# Why do $M$ orthonormal trial functions bound the sum of the $M$ lowest levels?

## Question

I know that $\langle\phi|\hat H|\phi\rangle\ge E_0$ for a normalised $\phi$, and that I get a bound on $E_1$ if $\phi$ is orthogonal to the true ground state. Ky Fan's trace principle claims that for any $M$ orthonormal functions

$$\sum_{i=0}^{M-1}\langle\phi_i|\hat H|\phi_i\rangle\ \ge\ E_0+\dots+E_{M-1},$$

with no orthogonality to the true eigenfunctions required. How is this proved? My basis functions are Gaussians, which are not orthogonal. What should I minimise then, and does the minimum give me the individual states? Could someone work it through for the 1s and 2s levels of hydrogen?

## Answer

The bound holds because an orthonormal set cannot put a total weight greater than 1 on any one eigenstate. For a non-orthogonal set the quantity to minimise is $\operatorname{Tr}(S^{-1}H)$, with $S$ the overlap matrix and $H$ the Hamiltonian matrix. This trace depends on the span of the functions alone, so minimising it determines a subspace, and the individual states come from a diagonalisation inside that subspace.

### 1. Premises

Indices start at 0, and $\langle f|g\rangle$ is antilinear in $f$.

- $\hat H$ is self-adjoint and bounded below. Its spectrum begins with $M$ eigenvalues $E_0\le\dots\le E_{M-1}$, counted with multiplicity, with orthonormal eigenfunctions $\psi_0,\dots,\psi_{M-1}$.
- On the orthogonal complement of these eigenfunctions the spectrum starts at $E_M\ge E_{M-1}$. Here $E_M$ may be the next eigenvalue or the edge of a continuum.
- All trial functions have finite norm and finite energy expectation value.

By the spectral theorem, the second premise gives

$$\langle\chi|\hat H|\chi\rangle\ge E_M\|\chi\|^2\quad\text{if }\chi\perp\psi_0,\dots,\psi_{M-1}.\tag{1}$$

### 2. Proof for an orthonormal set

Let $\phi_0,\dots,\phi_{M-1}$ be orthonormal, let $V$ be their span, and define

$$T=\sum_i\langle\phi_i|\hat H|\phi_i\rangle,\qquad \Delta=T-\sum_kE_k .$$

All sums in this section run from 0 to $M-1$. The claim is $\Delta\ge0$.

**Split each function.** Write

$$\phi_i=\sum_k c_{ki}\psi_k+\chi_i,\qquad c_{ki}=\langle\psi_k|\phi_i\rangle ,$$

so that the remainder $\chi_i$ is orthogonal to all $M$ eigenfunctions. The cross terms in the energy vanish, because $\langle\psi_k|\hat H|\chi_i\rangle=E_k\langle\psi_k|\chi_i\rangle=0$. With (1),

$$\langle\phi_i|\hat H|\phi_i\rangle=\sum_k|c_{ki}|^2E_k+\langle\chi_i|\hat H|\chi_i\rangle\ \ge\ \sum_k|c_{ki}|^2E_k+E_M\|\chi_i\|^2.\tag{2}$$

**Bound the weights.** The total weight that the set puts on $\psi_k$ is

$$w_k=\sum_i|c_{ki}|^2=\langle\psi_k|\hat P|\psi_k\rangle,\qquad \hat P=\sum_i|\phi_i\rangle\langle\phi_i| .$$

Since the $\phi_i$ are orthonormal, $\hat P$ is the orthogonal projector onto $V$, and Bessel's inequality gives

$$0\le w_k\le1.\tag{3}$$

**Count the missing weight.** Normalisation says $\sum_k|c_{ki}|^2+\|\chi_i\|^2=1$. Summing over $i$ gives the total weight $\delta$ lying outside the span of the lowest $M$ eigenfunctions:

$$\delta=\sum_i\|\chi_i\|^2=M-\sum_kw_k=\sum_k(1-w_k).\tag{4}$$

**Add up.** Summing (2) over $i$ gives $T\ge\sum_kw_kE_k+E_M\delta$. Subtract $\sum_kE_k$ and insert (4):

$$\Delta\ \ge\ -\sum_k(1-w_k)E_k+E_M\sum_k(1-w_k)=\sum_k(E_M-E_k)(1-w_k).$$

By (3), each factor $1-w_k$ is non-negative. By the ordering of the levels, each factor $E_M-E_k$ is at least $E_M-E_{M-1}$. Therefore

$$\boxed{\ \sum_i\langle\phi_i|\hat H|\phi_i\rangle-\sum_kE_k\ \ge\ (E_M-E_{M-1})\,\delta\ \ge\ 0\ }\tag{5}$$

This is Ky Fan's principle, together with a lower bound on the excess.

**Equality.** If $V$ is the span of $\psi_0,\dots,\psi_{M-1}$, every $\chi_i$ vanishes. Then (3) and (4) force every $w_k=1$, and the equality in (2) gives $\Delta=0$. So the bound is attained.

Conversely, suppose there is a gap, $E_M>E_{M-1}$. Then (5) reads

$$\delta\le\frac{\Delta}{E_M-E_{M-1}},\tag{6}$$

and $\Delta=0$ forces every $\chi_i$ to vanish. The space $V$ then lies within the span of the lowest $M$ eigenfunctions and, having the same dimension, equals it. With a gap, the minimising subspace is thus unique. If instead a further eigenfunction shares the eigenvalue $E_{M-1}$, it can replace $\psi_{M-1}$ without changing $T$, and uniqueness is lost.

### 3. Non-orthogonal functions

Let $f_0,\dots,f_{M-1}$ be linearly independent, with

$$S_{ij}=\langle f_i|f_j\rangle,\qquad H_{ij}=\langle f_i|\hat H|f_j\rangle .$$

For any nonzero column $x$ we have $x^\dagger Sx=\|\sum_ix_if_i\|^2>0$. Hence $S$ is positive definite and has a Hermitian inverse square root $X=S^{-1/2}$.

The functions $\phi_j=\sum_if_iX_{ij}$ have overlap matrix $XSX=\mathbb 1$, so (5) applies to them. Their Hamiltonian matrix is $XHX$, and by the cyclic property of the trace $T=\operatorname{Tr}(XHX)=\operatorname{Tr}(X^2H)$. Thus

$$\boxed{\ T=\operatorname{Tr}(S^{-1}H)\ \ge\ E_0+\dots+E_{M-1}\ }\tag{7}$$

For two normalised functions with real matrix elements and overlap $\sigma=S_{01}$, inverting $S$ gives

$$T=\frac{H_{00}+H_{11}-2\sigma H_{01}}{1-\sigma^2}.\tag{8}$$

The factor $S^{-1}$ cannot be dropped. Take $f_0=\psi_0$ and $f_1=\psi_0\cos\theta+\psi_1\sin\theta$, with $E_1>E_0$ and $0<\theta<\pi/2$. The plain diagonal sum is

$$H_{00}+H_{11}=E_0+E_1-(E_1-E_0)\cos^2\theta ,$$

which lies below $E_0+E_1$. Inserting $\sigma=\cos\theta$ and $H_{01}=E_0\cos\theta$ in (8) makes the numerator $(E_0+E_1)\sin^2\theta$, so $T=E_0+E_1$ for every such $\theta$.

### 4. The trace depends on the subspace alone

Mix the functions with any invertible matrix $A$, so that $f'_j=\sum_if_iA_{ij}$. Then $S'=A^\dagger SA$ and $H'=A^\dagger HA$, and

$$S'^{-1}H'=A^{-1}S^{-1}(A^\dagger)^{-1}A^\dagger HA=A^{-1}(S^{-1}H)A.\tag{9}$$

A similarity transformation preserves the trace. Any two bases of $V$ are related by such an $A$, so all of them give the same $T$. Minimising $T$ therefore cannot distinguish the eigenfunctions from any independent mixtures of them.

### 5. Recovering the individual levels

Solve $Hx=\varepsilon Sx$ inside $V$. This is equivalent to diagonalising the Hermitian matrix $XHX$. It yields real Ritz values $\varepsilon_0\le\dots\le\varepsilon_{M-1}$ and orthonormal Ritz functions $u_k$ with $\langle u_k|\hat H|u_l\rangle=\varepsilon_k\delta_{kl}$. The $\varepsilon_k$ are the eigenvalues of $S^{-1}H$, so they sum to $T$, and by (9) mixing leaves them unchanged.

Each one bounds its own level. The span of $u_0,\dots,u_k$ has dimension $k+1$, so it contains a normalised $v$ satisfying the $k$ linear conditions $v\perp\psi_0,\dots,\psi_{k-1}$. Splitting $v$ as in (2) gives $\langle v|\hat H|v\rangle\ge E_k$, while expanding it in $u_0,\dots,u_k$ gives $\langle v|\hat H|v\rangle\le\varepsilon_k$. The differences $\varepsilon_k-E_k$ are therefore non-negative, and since they add up to $\Delta$,

$$0\le\varepsilon_k-E_k\le\Delta.\tag{10}$$

Now let the trial functions be combinations of $N>M$ independent basis functions, with $N\times N$ overlap and Hamiltonian matrices $\mathbf s$ and $\mathbf h$. The projection of $\hat H$ onto this basis space is a Hermitian operator whose eigenvalues are the roots $\lambda_0\le\dots\le\lambda_{N-1}$ of

$$\mathbf h\,y=\lambda\,\mathbf s\,y.\tag{11}$$

It has the same matrix elements as $\hat H$ within that space, so section 2 applies with $\lambda_k$ in place of $E_k$. The smallest trace available is $\lambda_0+\dots+\lambda_{M-1}$. It is attained on the span of the lowest $M$ solutions of (11), for which $\varepsilon_k=\lambda_k$.

### 6. Hydrogen 1s + 2s in a Gaussian basis

Use atomic units (energies in hartree, lengths in bohr) and a nonrelativistic, spinless electron bound to a fixed point nucleus:

$$\hat H=-\tfrac12\nabla^2-\frac1r .$$

Restrict $\hat H$ to spherically symmetric functions, which excludes the 2p states degenerate with 2s. The bound levels are then $E_k=-1/[2(k+1)^2]$, and the lowest two eigenfunctions are

$$\psi_0=\frac{e^{-r}}{\sqrt\pi},\qquad \psi_1=\frac{(2-r)\,e^{-r/2}}{4\sqrt{2\pi}} .$$

For $M=2$ the bound is $E_0+E_1=-\tfrac58$, and the gap is $E_2-E_1=\tfrac18-\tfrac1{18}=\tfrac5{72}$.

Take six normalised Gaussians,

$$g_j=\left(\frac{2a_j}{\pi}\right)^{3/4}e^{-a_jr^2},\qquad a_j=a_{\min}\,q^{\,j},\qquad j=0,\dots,5,$$

with the assumed parameters $a_{\min}$ = 0.02 bohr$^{-2}$ and $q$ = 3. With $p=a_i+a_j$, the radial integrals needed are

$$\int_0^\infty re^{-pr^2}dr=\frac1{2p},\qquad\int_0^\infty r^2e^{-pr^2}dr=\frac{\sqrt\pi}{4p^{3/2}},\qquad\int_0^\infty r^4e^{-pr^2}dr=\frac{3\sqrt\pi}{8p^{5/2}} .$$

The first gives the Coulomb term and the second the overlap. The third gives the kinetic term, since $\tfrac12\nabla g_i\cdot\nabla g_j=2a_ia_jr^2g_ig_j$. Including the normalisation factors and the volume element $4\pi r^2dr$,

$$\mathbf s_{ij}=\left(\frac{2\sqrt{a_ia_j}}{p}\right)^{3/2},\qquad \mathbf h_{ij}=\left(\frac{3a_ia_j}{p}-2\sqrt{\frac p\pi}\right)\mathbf s_{ij}.$$

The two lowest roots of (11) are $\varepsilon_0$ = -0.49822 and $\varepsilon_1$ = -0.12464 hartree. The smallest trace in this basis is thus $T$ = -0.62286 hartree, which exceeds $-\tfrac58$ by $\Delta$ = 0.00214 hartree. The 1s level contributes 0.00178 hartree to this excess and the 2s level 0.00036 hartree, in agreement with (10).

By (6), the weight outside the true 1s–2s plane is at most 0.031. Radial integration of the overlaps $\langle\psi_k|u_i\rangle$, inserted in (4), gives $\delta$ = 0.0014, within that limit.

The table evaluates (8) for three bases of the optimal plane and for a pair of single Gaussians spanning a different plane. Energies are in hartree.

| Pair $f_0,\ f_1$ | $\sigma$ | $H_{00}$ | $H_{11}$ | $H_{00}+H_{11}$ | $\operatorname{Tr}(S^{-1}H)$ |
|---|---|---|---|---|---|
| $u_0,\ u_1$ | 0 | -0.49822 | -0.12464 | -0.62286 | -0.62286 |
| $(u_0+u_1)/\sqrt2,\ (u_0-u_1)/\sqrt2$ | 0 | -0.31143 | -0.31143 | -0.62286 | -0.62286 |
| $u_0,\ (2u_0+u_1)/\sqrt5$ | 0.894 | -0.49822 | -0.42350 | -0.92173 | -0.62286 |
| $g_1,\ g_2$ | 0.806 | -0.30088 | -0.40703 | -0.70791 | -0.47131 |

In the second row both diagonal elements lie below $E_1=-\tfrac18$, so neither bounds the 2s level, although their sum obeys (5). In the last two rows the functions overlap and the plain diagonal sum falls below $-\tfrac58$, while $\operatorname{Tr}(S^{-1}H)$ stays above it. The trace is the same for the first three pairs, which span one plane, and is higher for the fourth.

The plot below follows the trace and the plain diagonal sum of the pair $g_1,\ g_2$, together with the trace of the optimal plane, as $a_{\min}$ varies at fixed $q$ = 3; the table corresponds to $a_{\min}$ = 0.02 bohr$^{-2}$. The plain sum crosses $E_0+E_1=-\tfrac58$ and so is no bound. Both traces stay above this line throughout, as (7) requires, with that of the optimal plane much closer to it.

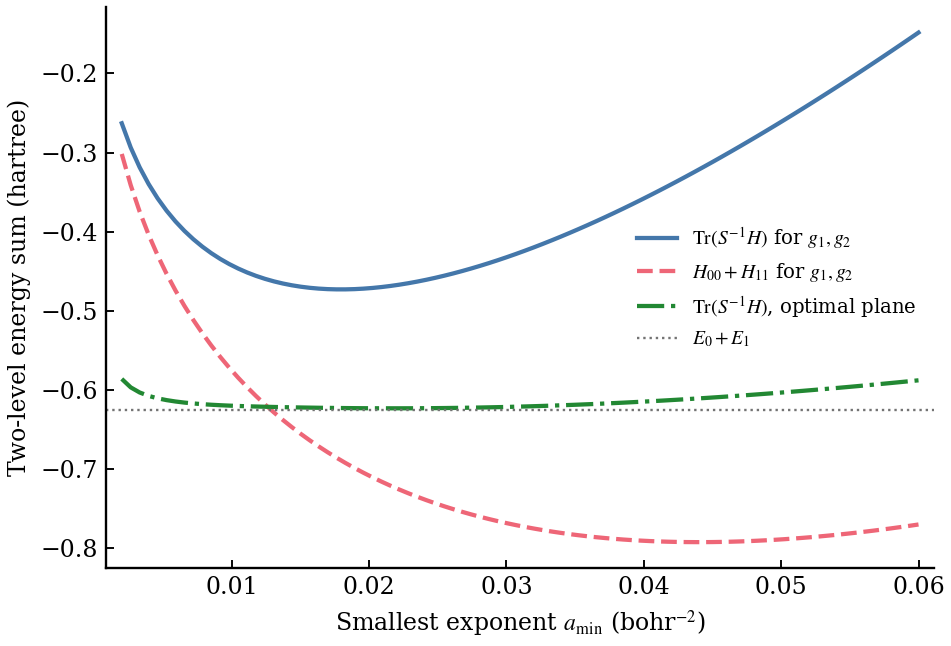

